UPPER TEMPERATURE FOR LOW-CARBON ALUMINIUM FROM DIMETHYLALUMINIUM HYDRIDE

PROBLEM

Aluminium is deposited from dimethylaluminium hydride, (CH₃)₂AlH, in hydrogen. A model surface is used. An adsorbed methyl group, CH₃*, has two ways to go:

Clean path: CH₃* + H* → CH₄(gas)
Carbon path: CH₃* → C(film) + 3 H*, controlled by the first C–H cleavage

Rates per adsorbed methyl:

k_h = ν_h θ_H exp(−E_h/RT)
k_c = ν_c exp(−E_c/RT)

θ_H is the fraction of surface sites that hold hydrogen.

Assumed model parameters:
- ν_h = 10¹³ s⁻¹, E_h = 100 kJ/mol
- ν_c = 10¹⁴ s⁻¹, E_c = 155 kJ/mol
- θ_H = 0.1, the same at all temperatures and over the whole wafer

Premises:
- Each deposited precursor molecule leaves its Al atom in the film and puts both methyls on the surface.
- Every methyl reacts by one of the two paths before it can be buried.
- All hydrogen finally leaves the film, so the film holds Al and C atoms alone.
- Temperature at each point is constant in time.

Given conditions:
- Carbon limit: atomic fraction x = N_C/(N_C + N_Al) below x_max = 0.1 %
- Wafer centre at 530 K
- Wafer edge, the hottest point, 20 K above the centre. This offset stays the same when the setpoint changes.

Find:
(a) the largest allowed ratio ε of carbon-path to clean-path rate
(b) the upper temperature T_max
(c) the carbon content at centre and edge
(d) two corrections for the edge: a lower centre temperature at fixed θ_H, or a higher θ_H at fixed temperatures. Compare their effect on clean methyl removal at the centre.

SOLUTION

(a) From carbon limit to rate ratio

Follow N₀ methyls that adsorb at t = 0. Both paths are first order in methyl, so

dN/dt = −(k_h + k_c) N, N = N₀ exp[−(k_h + k_c)t].

Carbon atoms left behind:

∫₀^∞ k_c N dt = N₀ k_c/(k_h + k_c).

With r = k_c/k_h, the fraction of methyls that leave carbon is

f = r/(1 + r).

Two methyls arrive per Al atom, so N_C/N_Al = 2f and

x = 2f/(1 + 2f) = 2r/(1 + 3r).

x rises with r, because dx/dr = 2/(1 + 3r)² > 0. The limit x < x_max is therefore the same as r < ε. Solve x_max = 2ε/(1 + 3ε) for ε:

ε = x_max/(2 − 3x_max), for x_max < 2/3.

Insert x_max = 0.1 % = 0.1/100:

ε = 5.008 × 10⁻⁴.

(b) Upper temperature

Collect the temperature-independent factors:

A_h = ν_h θ_H = 1.00 × 10¹² s⁻¹
A_c = ν_c = 1.00 × 10¹⁴ s⁻¹
ΔE = E_c − E_h = 55 kJ/mol

The ratio is

r = (A_c/A_h) exp(−ΔE/RT).

Its slope is dr/dT = r ΔE/(RT²). This is positive for E_c > E_h, so heating favours the carbon path.

Require r < ε and take logarithms:

ln(A_c/A_h) − ΔE/RT < ln ε
ΔE/RT > ln[A_c/(ε A_h)].

Two cases:

- A_c > ε A_h: the logarithm is positive. Multiplying by T and dividing by the logarithm keeps the direction of the inequality:

T < T_max = (E_c − E_h)/(R ln[A_c/(ε A_h)]).

- A_c ≤ ε A_h: since exp(−ΔE/RT) < 1 at any finite T > 0, r < A_c/A_h ≤ ε. The model then sets no upper temperature.

Here A_c/(ε A_h) = 1.997 × 10⁵, which is above 1, so the first case applies.

ln[A_c/(ε A_h)] = 12.20
R ln[A_c/(ε A_h)] = 8.314 J/(mol K) × 12.20 = 101.5 J/(mol K)

T_max = (55000 J/mol)/(101.5 J/(mol K)) = 542.0 K.

(c) Carbon at centre and edge

Centre, T = 530 K:
r = 3.80 × 10⁻⁴
x = 2r/(1 + 3r) = 0.0759 %
Below the limit.

Edge, T = 550 K:
r = 5.98 × 10⁻⁴
x = 0.119 %
Above the limit.

T_max lies between the two temperatures. The centre passes and the edge fails, so the hottest point decides whether the whole wafer meets the limit.

(d) Two corrections

Correction 1: cool the wafer, θ_H fixed.

The edge must stay below T_max. With the fixed offset δ = 20 K,

T_centre < T_max − δ = 542.0 K − 20 K = 522.0 K.

At this bound, the clean removal rate per methyl at the centre changes by the factor

exp[−(E_h/R)(1/(T_max − δ) − 1/T_centre,old)] = 0.707,

with T_centre,old = 530 K. The factor is below 1: clean removal slows.

Correction 2: raise the hydrogen coverage, temperatures fixed.

Put A_h = ν_h θ_H into r < ε and solve for θ_H at the edge temperature T_edge:

θ_H > θ_min = [ν_c/(ε ν_h)] exp(−ΔE/RT_edge).

The s⁻¹ of ν_c and ν_h cancel, and ΔE/RT_edge is a pure number:

ΔE/RT_edge = (55000 J/mol)/(8.314 J/(mol K) × 550 K) = 12.03
θ_min = 0.119.

This is below 1, so it is a possible coverage. At fixed temperature k_h is proportional to θ_H. At the bound, clean removal per methyl at the centre changes by the factor

θ_min/θ_H = 1.19.

The factor is above 1: clean removal speeds up.

The carbon content x rises with temperature on both curves, drawn for θ_H = 0.1 and θ_H = θ_min = 0.119 with the prefactors and activation energies held fixed. At θ_H = 0.1 the curve crosses the limit of 0.1 % at T_max = 542.0 K, between the marked centre and edge temperatures of 530 K and 550 K. At θ_min it lies lower and reaches the limit only at the edge temperature.

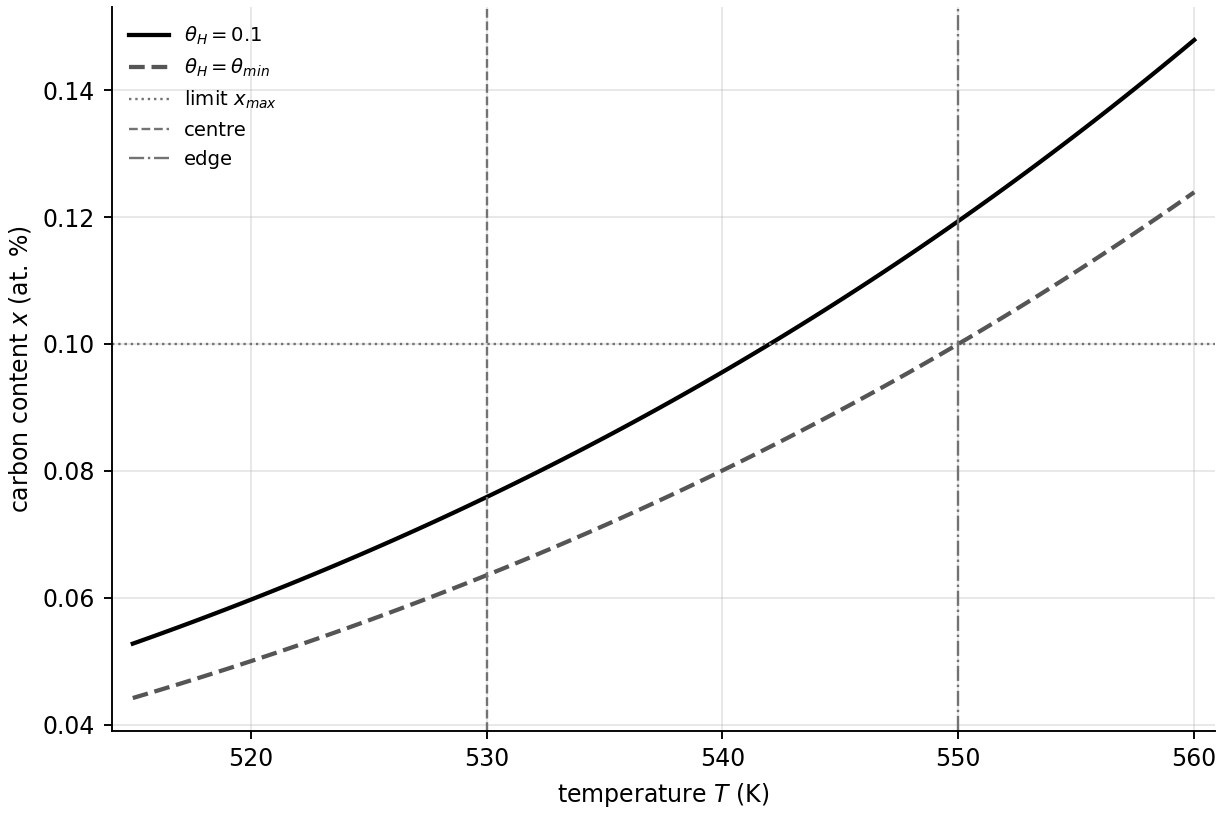

RESULTS FOR THE MODEL

- Allowed rate ratio: ε = 5.008 × 10⁻⁴
- Upper temperature at θ_H = 0.1: T_max = 542.0 K
- Carbon: 0.0759 % at the centre, 0.119 % at the edge
- Correction by cooling: centre below 522.0 K, clean removal rate × 0.707 at the bound
- Correction by hydrogen: θ_H above 0.119, clean removal rate × 1.19 at the bound

Both corrections bring the edge to the same ratio ε at their bounds. Cooling does so by using E_c > E_h and lowers k_h; added hydrogen does so by raising k_h at unchanged k_c.